**Lecturer:** Here is the question. A thermocouple in a furnace zone is polled every 10 s. Right after each reading the heater power is reset, then held until the next. A power change reaches the thermocouple after a dead time of 40 s and then acts through a first-order lag. How does the smallest attainable variance of the readings about a fixed setpoint respond to each of these changes, made one at a time?

- (a) The dead time doubles to 80 s.
- (b) The heater gain doubles.
- (c) The polling interval doubles to 20 s.
- (d) The polling interval quadruples to 40 s.

**Student:** Smallest attainable by which controller? A better one might beat your number.

**Lecturer:** By any controller that uses past readings and past powers. Let $y_t$ be the reading minus the setpoint at poll $t$, and $u_t$ the power minus its nominal value, set after $y_t$ is known. The model is

$$y_{t+d}=x_t+N_{t+d},\qquad x_t=\varphi x_{t-1}+g\,u_t,\qquad 0<\varphi<1,\; g\neq0.$$

Here $x_t$ is the heater's contribution $d$ polls later. The disturbance is IMA(1,1):

$$N_t-N_{t-1}=a_t-\theta a_{t-1},\qquad 0<\theta<1.$$

The shocks $a_t$ are independent and Gaussian, with mean zero and variance $s^2$. For polls 10 s apart, I take the assumed values $s=$ 0.5 K and $\theta=$ 0.6. The model parameters are known, the power has no limits, and the loop has settled.

**Student:** And $d$ is the dead time divided by the polling interval?

**Lecturer:** Plus one. A power change made just after a reading arrives just after a later reading, so the next reading is the first to show it. With dead time $\tau$ and polling interval $T$, where $\tau/T$ is a whole number,

$$d=1+\frac{\tau}{T}.$$

At the start, $d=$ 5.

**Student:** Now show me that nothing can beat the floor.

**Lecturer:** Split the disturbance at the moment of decision:

$$N_{t+d}=\sum_{j=0}^{d-1}\psi_j a_{t+d-j}+F_t.$$

The forecast $F_t$ is known at poll $t$. The sum contains the shocks $a_{t+1},\dots,a_{t+d}$, which are independent of everything known then. The cross term therefore averages to zero:

$$E[y_{t+d}^2]=s^2\sum_{j=0}^{d-1}\psi_j^2+E[(x_t+F_t)^2].$$

The last term cannot be negative. It vanishes for $u_t=-(F_t+\varphi x_{t-1})/g$, which gives $x_t=-F_t$. This power can be computed: subtracting the known heater contribution from $y_t$ gives $N_t$, and $a_t=N_t-N_{t-1}+\theta a_{t-1}$ recovers the shocks stably because $\theta<1$.

For this disturbance $\psi_0=1$ and $\psi_j=1-\theta$ for $j\ge1$. The floor is

$$V=s^2\left[1+(d-1)(1-\theta)^2\right].$$

**Student:** Then I can do (a) by reasoning. A longer dead time means more unseen shocks, so the floor rises. It should double, since the dead time doubles.

**Lecturer:** The sign is right. For the size, look at which part of $V$ contains the delay.

**Student:** The second part. The first $s^2$ stays even with no dead time, so the floor less than doubles.

**Lecturer:** Yes. Each extra poll of delay adds $q=(1-\theta)^2s^2$. Now $d$ goes from 5 to 9, and the variance rises by 0.160 K², from 0.410 K² to 0.570 K².

**Student:** For (b), a stronger heater has more authority over the temperature. The floor should fall.

**Lecturer:** Where is $g$ in $V$?

**Student:** Nowhere. It is in $u_t$. Doubling $g$ halves the power correction, and $x_t$ stays the same.

**Lecturer:** So the change in the floor is zero. The floor comes from shocks that arrive after the decision, and authority gives no knowledge of them.

**Student:** Then (c) is easy, and it's good news. Polling every 20 s makes $d=$ 3. The formula gives 0.330 K², below the original floor. Slower polling helps!

**Lecturer:** Before trusting that, compare the forecasts in seconds. How far ahead must the controller look?

**Student:** $d$ polls, so $dT=\tau+T$. That was 50 s and becomes 60 s. It looks further ahead and has fewer readings to work from. That can't lower the forecast error. But the formula says it does.

**Lecturer:** You kept $s$ and $\theta$ from the faster polling. They describe shocks from one poll to the next, so they change with the interval. To find out how, write the same disturbance as a drifting level plus independent reading noise:

$$N_t=\ell_t+e_t,\qquad \ell_t=\ell_{t-1}+w_t.$$

Let the independent Gaussian terms $w_t$ and $e_t$ have variances $q$ and $r$. The differences $N_t-N_{t-1}$ then have variance $q+2r$ and lag-one covariance $-r$. The IMA form gives $s^2(1+\theta^2)$ and $-\theta s^2$. They match for

$$q=(1-\theta)^2s^2,\qquad r=\theta s^2.$$

**Student:** And if I keep every $m$-th reading?

**Lecturer:** The level takes $m$ drift steps between readings, so $q$ becomes $mq$. The noise in a single reading keeps variance $r$. The disturbance is again IMA(1,1), with new parameters $s_m$ and $\theta_m$:

$$(1-\theta_m)^2s_m^2=mq,\qquad \theta_m s_m^2=r.$$

Eliminating $\theta_m$ gives $s_m^2+r^2/s_m^2=mq+2r$. The two roots for $s_m^2$ have product $r^2$, and $\theta_m<1$ requires $s_m^2>r$, so we take the larger:

$$s_m^2=\tfrac12\left[mq+2r+\sqrt{mq(mq+4r)}\right].$$

**Student:** So I put those into the floor, with the new delay.

**Lecturer:** Do it with $T=mT_0$, where $T_0$ is the original interval. The delay term is $(d-1)mq=(\tau/T)\,mq=(\tau/T_0)\,q$. The factor $m$ cancels:

$$V_m=s_m^2+\frac{\tau}{T_0}\,q.$$

**Student:** So the smaller $d$ buys nothing. Each step of delay carries proportionally more drift. What remains is $s_m^2$, and that grows with $m$.

**Lecturer:** Can you bound the rise before calculating it?

**Student:** Suppose I kept all the old readings but looked $m-1$ original polls further ahead. That alone would add $(m-1)q$. Throwing readings away can't reduce the error, so the rise is at least $(m-1)q$.

**Lecturer:** Good. For (c) that bound is 0.0400 K². The calculated rise is 0.0566 K². The difference, 0.0166 K², is the price of the discarded readings.

**Student:** For (d), the bound is three times as large, 0.120 K².

**Lecturer:** And the calculated rise is 0.154 K². Here are all the answers for the model:

| Condition | $d$ | Floor variance (K²) | Standard deviation (K) |
|---|---:|---:|---:|
| Original loop | 5 | 0.410 | 0.640 |
| (a) Dead time doubled | 9 | 0.570 | 0.755 |
| (b) Heater gain doubled | 5 | 0.410 | 0.640 |
| (c) Polling interval doubled | 3 | 0.467 | 0.683 |
| (d) Polling interval quadrupled | 2 | 0.564 | 0.751 |

**Student:** Row (d) has the smallest $d$, yet its floor is above the original one. I can't rank loops by $d$ alone.

**Lecturer:** Not when their polling intervals differ. Convert $s$ and $\theta$ to the new interval first, then count the delay.

With $s$ and $\theta$ converted to each polling interval, the floor rises as $T$ grows; with their original values kept, it appears to fall. The plot shows both for a dead time fixed at 40 s, starting from $s=$ 0.5 K and $\theta=$ 0.6 at $T=$ 10 s. The points are the original loop, (c) and (d); the curves between them only guide the eye, because $\tau/T$ and $m$ must be whole numbers.

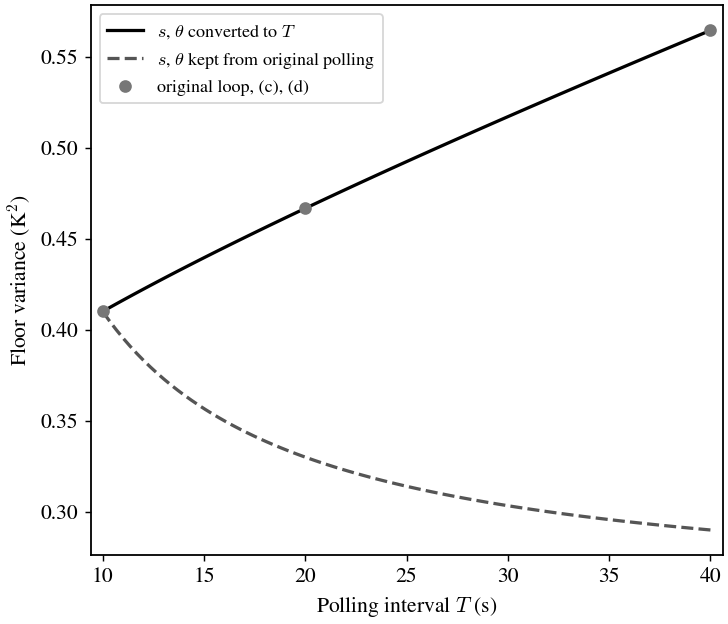

